Inferring a barrier's thickness and permittivity from two capacitance changes

A manganese silicate barrier on a copper line replaces a thin shell of the surrounding dielectric. The capacitance change depends on both the thickness d and the permittivity of the shell, so one reading cannot separate them. Two readings with different fills around the same lined wires can. This page derives the response, inverts it and carries the reading errors through.

Model and conventions

Two long, parallel copper lines are modelled as round perfect conductors of radius a = 200 nm, with their centres a distance 2b apart, where b = 300 nm. The potentials are +V/2 and −V/2, the charges per length +Q and −Q, and C = Q/V is the capacitance per length. Both lines carry the same uniform liner of thickness d and relative permittivity κ_L. The liner takes the place of the fill; the metal surface stays where it was.

The fill occupies all the space outside the liner. It is either SiO₂, with an assumed relative permittivity κ_S = 3.9, or an air gap, modelled as vacuum with relative permittivity 1. All dielectrics are linear, isotropic and uniform. Absolute permittivities are ε = ε₀κ for the fill and ε_L = ε₀κ_L for the liner. The derivation keeps the first order in d, with d small against the wire radius and the gap between the wires.

The data

Each reading is the capacitance per length of the lined pair minus that of an unlined pair with the same metal radius and the same fill. The values are made for this exercise and rounded as data are:

SiO₂ fill: y_S = 0.403 pF/m, standard uncertainty σ_S = 0.004 pF/m
Air gap: y_A = 0.176 pF/m, standard uncertainty σ_A = 0.002 pF/m

The two errors are taken as independent. The unknowns are d and κ_L.

Step 1: the response to a thin liner

Let φ, E and D = εE be the potential, field and displacement without the liner, and let primes mark the same quantities with it. The wire potentials are equal in both cases.

In the dielectric E = −∇φ and div D′ = 0, so E·D′ = −div(φD′). Integrate over the cross-section outside the metal. The pair is neutral, so φ falls as 1/r and D′ as 1/r², and the contribution from a distant circle vanishes. The two wire surfaces give

∫ E·D′ dA = (V/2)Q′ + (−V/2)(−Q′) = VQ′.

Exchanging the two solutions gives ∫ E′·D dA = VQ. Subtract the second from the first. The integrands cancel wherever the permittivity is unchanged, which leaves the liner:

V(Q′ − Q) = (ε_L − ε) ∫_liner E·E′ dA.

Now find E′ in the liner. At the metal the tangential field is zero. The normal displacement is continuous across the liner's outer surface, and as d → 0 it tends to its unperturbed value εE_n. Hence, to leading order, E′_n = (ε/ε_L)E_n. The integral over the liner becomes d times an integral along the wire perimeters:

δC = d ε (1 − ε/ε_L) ∮ (E_n/V)² ds.

Here E_n is the unperturbed normal field at the metal, and ∮ runs over both perimeters.

Setting E′ = E in the liner would give the prefactor d(ε_L − ε) instead, which grows without limit as ε_L grows. The correct prefactor saturates at dε, because the field inside the liner falls as 1/ε_L.

A concentric line tests the formula. For inner radius a, outer radius s and a liner on the inner conductor,

C = 2πε₀ / [ln(1 + d/a)/κ_L + ln(s/(a + d))/κ].

Its derivative with respect to d at d = 0 is 2πε₀κ(1 − κ/κ_L)/[a ln²(s/a)]. The general formula gives the same, since there E_n/V = 1/[a ln(s/a)] and the perimeter is 2πa.

Step 2: the field integral for the wire pair

Write f = √(b² − a²) and η = arcosh(b/a). Put the wire centres at x = ±b and image line charges at x = ±f. With r₁ and r₂ the distances to the positive and negative image,

φ = (V/2η) ln(r₂/r₁).

On the positive wire, let θ be the angle at its centre, measured from the direction away from the other wire. Then

r₁² = 2(b − f)(b + a cos θ), r₂² = 2(b + f)(b + a cos θ).

The ratio r₂/r₁ = (b + f)/a = e^η is constant, so the surface is at V/2 as required. The image charge gives C = πε/η. For the unlined pair in the air gap this is 28.9 pF/m.

The field of two opposite line charges has magnitude (V/2η)·2f/(r₁r₂). On the wire r₁r₂ = 2a(b + a cos θ), so

E_n/V = f / [2ηa(b + a cos θ)].

Both wires contribute equally. With ∫ dθ/(b + a cos θ)² = 2πb/f³ over a full turn,

G = ∮ (E_n/V)² ds = πb/(a f η²).

This equals the derivative of π/η with respect to a at fixed b. The saturated liner therefore acts, to first order, as an increase of the metal radius by d.

For the stated geometry, ε₀G = 0.201 pF/m per nanometre of liner.

Step 3: inversion

The response for the two fills is

y_A = ε₀G d (1 − 1/κ_L)
y_S = ε₀G d κ_S (1 − κ_S/κ_L).

These are linear in d and d/κ_L. Multiply the first by κ_S² and subtract the second to eliminate d/κ_L:

d = (κ_S² y_A − y_S) / [κ_S(κ_S − 1) ε₀G].

Multiply the first by κ_S instead and subtract the second to eliminate d:

d/κ_L = (κ_S y_A − y_S) / [κ_S(κ_S − 1) ε₀G].

The quotient is

κ_L = (κ_S² y_A − y_S) / (κ_S y_A − y_S) = (κ_S² − r)/(κ_S − r), with r = y_S/y_A.

The geometry has dropped out of κ_L. A common factor in G, from a wrong radius or spacing, rescales the inferred d inversely and leaves κ_L alone.

With the data, r = 2.29, and

κ_L = 8.02
d = 0.998 nm.

In SiO₂ this liner produces a fraction 1 − κ_S/κ_L = 0.514 of the saturated change for its thickness.

Step 3 amounts to finding where two curves cross: for each fill, the thickness d that reproduces the reading is plotted against κ_L, with a = 200 nm, b = 300 nm and κ_S = 3.9 held fixed. Either reading alone allows a whole curve of pairs, along which a thinner liner of higher permittivity gives the same capacitance change. The SiO₂ curve falls more steeply, and the two cross at κ_L = 8.02 and d = 0.998 nm.

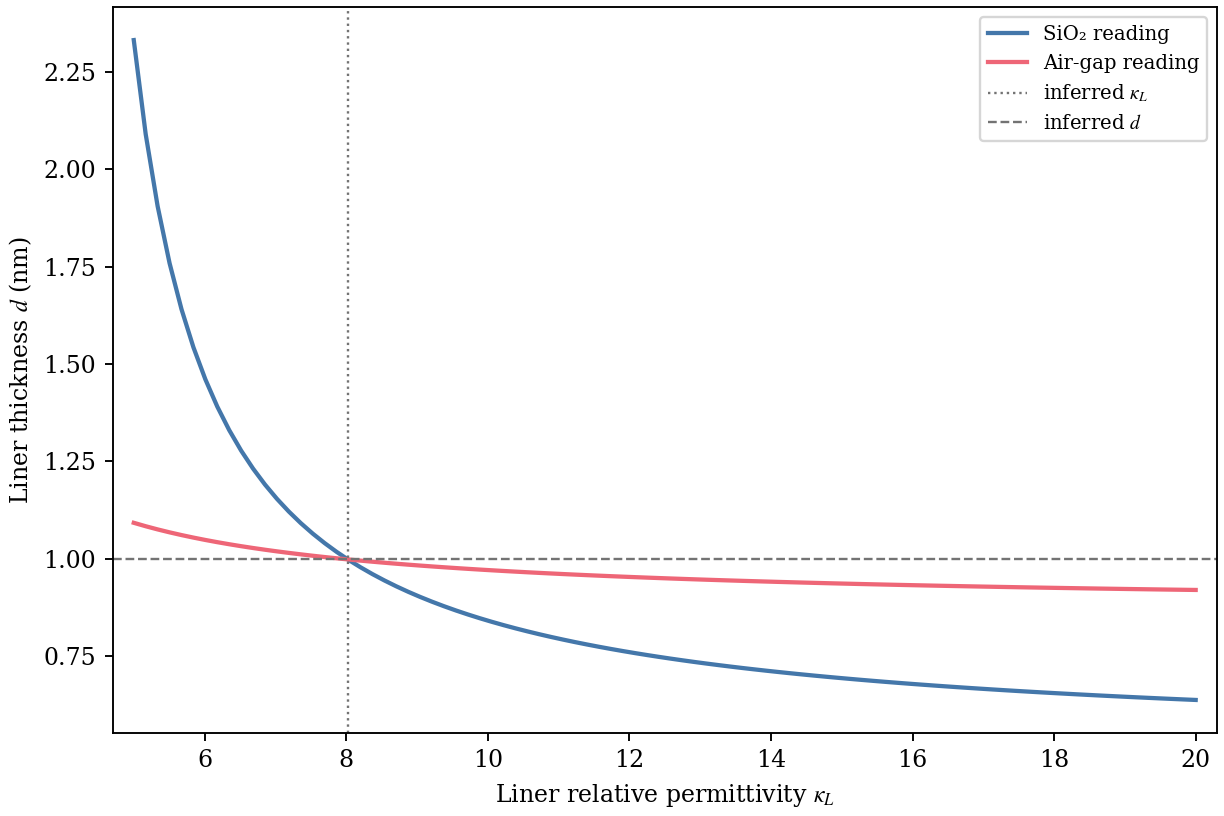

The ratio also rules out the field error mentioned in step 1. With E′ = E the readings would obey r = (κ_L − κ_S)/(κ_L − 1), and a positive y_A would require κ_L > 1. Since κ_S > 1, r would then be below 1. The measured ratio is above 1.

Step 4: how the errors carry through

Thickness. The formula for d is linear in the readings, so for independent errors

σ_d = √(κ_S⁴σ_A² + σ_S²) / [κ_S(κ_S − 1) ε₀G] = 0.013 nm.

The air-gap reading contributes more to this error than the SiO₂ reading, because its uncertainty enters multiplied by κ_S².

Permittivity. Let p_A = σ_A/y_A and p_S = σ_S/y_S be the relative errors, here 1.1 % and 0.99 %. Differentiating κ_L with respect to r gives

dκ_L/dr = κ_S(κ_S − 1)/(κ_S − r)².

The response equations give r = κ_S(κ_L − κ_S)/(κ_L − 1), and therefore κ_S − r = κ_S(κ_S − 1)/(κ_L − 1). Substituting both,

r dκ_L/dr = (κ_L − 1)(κ_L − κ_S)/(κ_S − 1) ≡ N.

To first order the relative error of r is √(p_A² + p_S²), so

σ_κ = N √(p_A² + p_S²) = 0.15.

To test the linear step, move r by one standard error σ_r = r√(p_A² + p_S²) either way and use the full formula for κ_L. The results are 7.88 and 8.18, to be compared with 7.87 and 8.17 from the linear rule.

Correlation. A higher y_A raises d and lowers κ_L; a higher y_S does the opposite. Both sources thus make the covariance negative:

cov(d, κ_L) = −N (κ_S² σ_A p_A + σ_S p_S) / [κ_S(κ_S − 1) ε₀G].

The correlation coefficient is −0.83. It has to be used when d and κ_L are combined again. For example, the product d(1 − κ_S/κ_L) equals y_S/(ε₀Gκ_S), so at fixed geometry and κ_S its relative error is p_S.

Step 5: a check on the first-order step

In the saturated limit the liner acts as metal at every thickness, so the full change follows from replacing a by a + d in πε/η. For the inferred d this exceeds the first-order change by 0.65 %. That is below both relative reading errors. The comparison covers the saturated limit; the finite-κ_L inference rests on the first-order premise.

Result and what saturation does to it

For the model pair and the made-up readings:

κ_L = 8.02 ± 0.15
d = 0.998 nm ± 0.013 nm

The uncertainties are standard uncertainties from the readings, with κ_S, a and b held fixed.

Saturation limits the inference of κ_L. As κ_L grows, r approaches κ_S and N grows as κ_L²/(κ_S − 1). The relative error of κ_L then grows in proportion to κ_L at fixed reading precision. For a liner with an assumed κ_L = 20, the same relative reading errors would give σ_κ = 1.6, or 8.0 % of κ_L, against 1.9 % for the liner inferred here.

The thickness behaves differently. As κ_L → ∞, y_A → ε₀Gd, and the coefficients of y_A and y_S in the formula for d do not depend on κ_L. At fixed absolute reading errors σ_d is therefore the same for every κ_L: the two readings still determine how thick the liner is when they no longer resolve its permittivity.